# Remark: the zero-current window as an upper bound on the band gap

The authors' bound does not follow from these calculations for a flat tip above passivated n-type silicon, whose true gap is 1.17 eV.

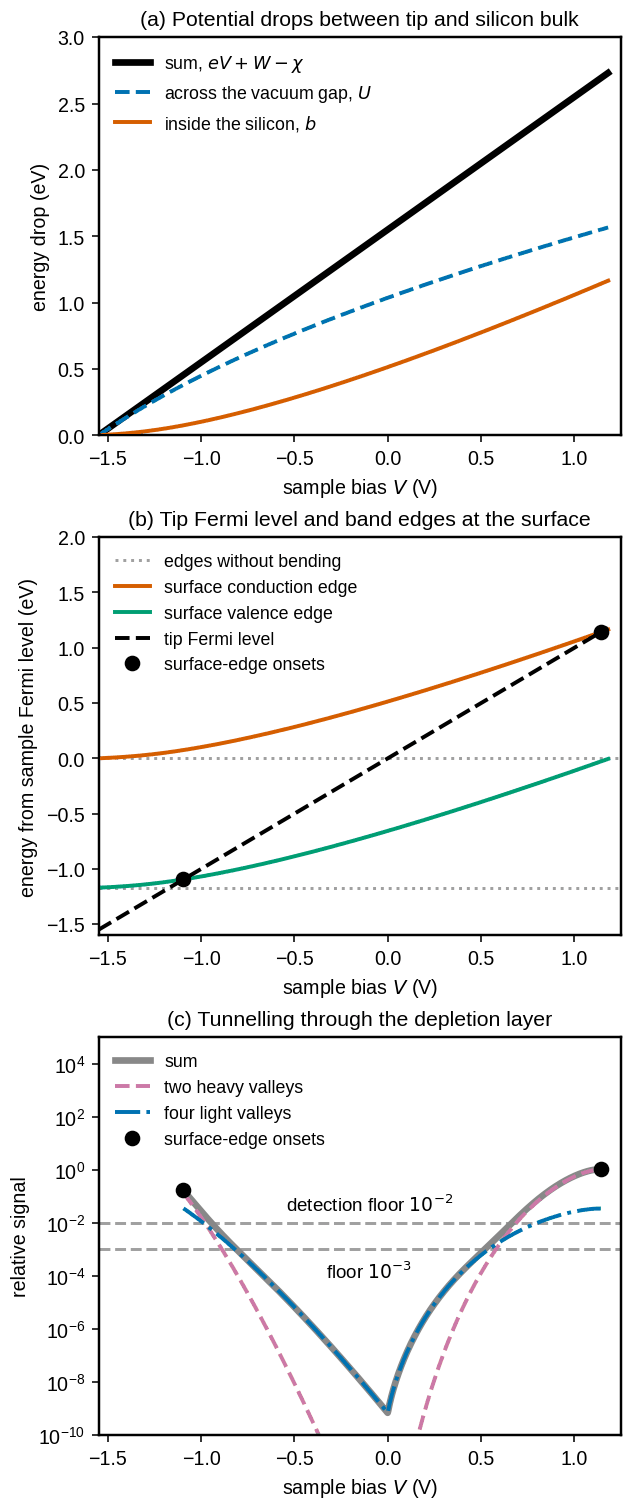

## Two opposing effects

Panel (a) shows where the bias goes. Near its right end, the orange curve takes more than half of each added volt: that share bends the silicon's bands.

Panel (b) turns this into a widening. The black dots, where the tip Fermi level meets a surface band edge, are about 2.2 V apart. The excess over 1.17 V is the rise of the orange curve between them.

Panel (c) adds leakage: electrons tunnel through the bent region before those edges are reached. Both marked detection floors still leave windows wider than the gap. Now follow the grey curve down to $10^{-4}$: its two branches are less than 1.17 V apart, and the bound fails.

## What would be needed

At that level the light valleys carry the current, and their weight depends on the assumed surface reconstruction. The tunnelling estimate is also approximate, and surface charge is left out. The authors should therefore state detection floor, doping and tip shape, test for surface charge, and fit spectra from several tip heights with bending and leakage together.